# Following one electron through an excitation diagram

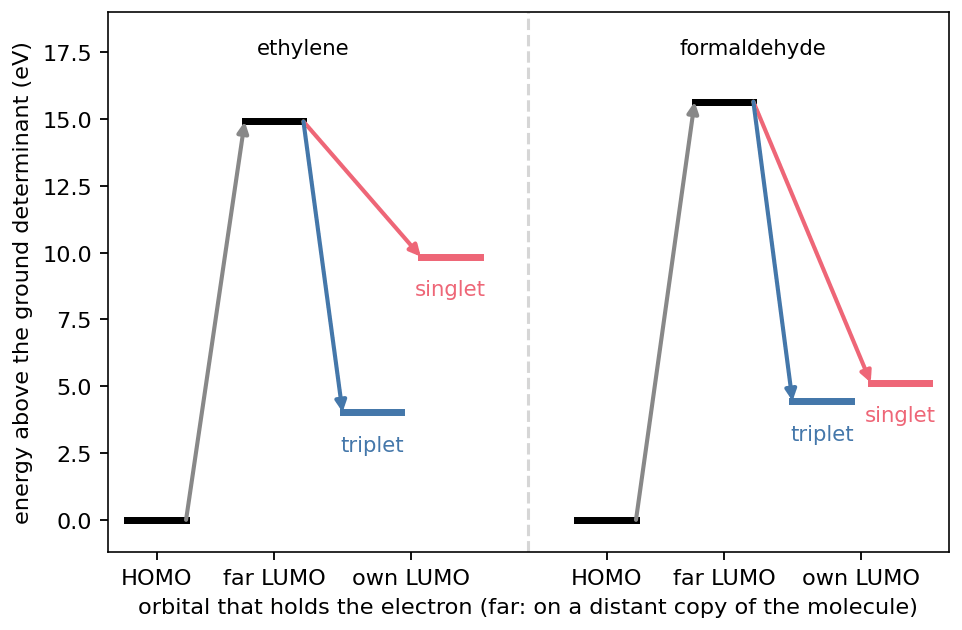

Each bar is the energy of a whole electronic configuration, measured from the ground determinant. The label below a bar says where one particular electron sits. Only heights carry energy: the slopes of the arrows mean nothing, and the two coloured bars are set side by side just to keep them legible. The route is bookkeeping, not a path that the electron takes in time.

## Out, then home

Start at the left with ethylene. The grey arrow takes an electron from the highest occupied orbital (HOMO) to the lowest empty one (LUMO) of a copy so far away that the two molecules no longer interact. This climb is the Hartree–Fock HOMO–LUMO gap. It pays for a separated electron and hole. At that distance the spins of the two unpaired electrons don't affect the energy, so one black bar serves both singlet and triplet.

Now bring the electron home, into the LUMO of the molecule it left. Along the blue arrow it gains $J$, the Coulomb attraction between its charge cloud and that of the hole. Read this drop and divide 14.4 eV Å by it: two point charges would have to sit about 1.3 Å apart to attract as strongly. The real clouds both spread over the molecule, with some parts closer together than that and others farther apart.

The red arrow ends higher. In the triplet, the two unpaired electrons avoid each other, which lowers their repulsion by the exchange integral $K$; in the singlet, it is raised by $K$. The coloured bars are therefore $2K$ apart. In ethylene that distance is nearly 6 eV, so $K$ is about 2.9 eV.

## The same trip in formaldehyde

Compare the grey climbs of the two molecules, then the heights of their red bars: the order reverses. The blue drops are too similar to cause this. What has changed is the distance between red and blue, and so $K$.

$K$ is the electrostatic self-repulsion of the product of the two orbitals. In ethylene, both are π-type and occupy the same regions above and below the molecular plane. Formaldehyde's HOMO is concentrated near the plane, where its π* LUMO vanishes. The product is smaller, and its positive and negative regions cancel more completely. The returning electron hardly notices which spin state it joins.

The orbitals were kept frozen throughout, in a modest basis set (6-31G*). Relaxation and mixing with other configurations shift the coloured bars, and adding diffuse functions can change which orbital is the LUMO, so don't read these heights as predicted absorption energies.

For any diagram of this kind, read three lengths in order: the climb gives the cost of separating the charges, the blue drop their attraction, and the red–blue distance twice the exchange.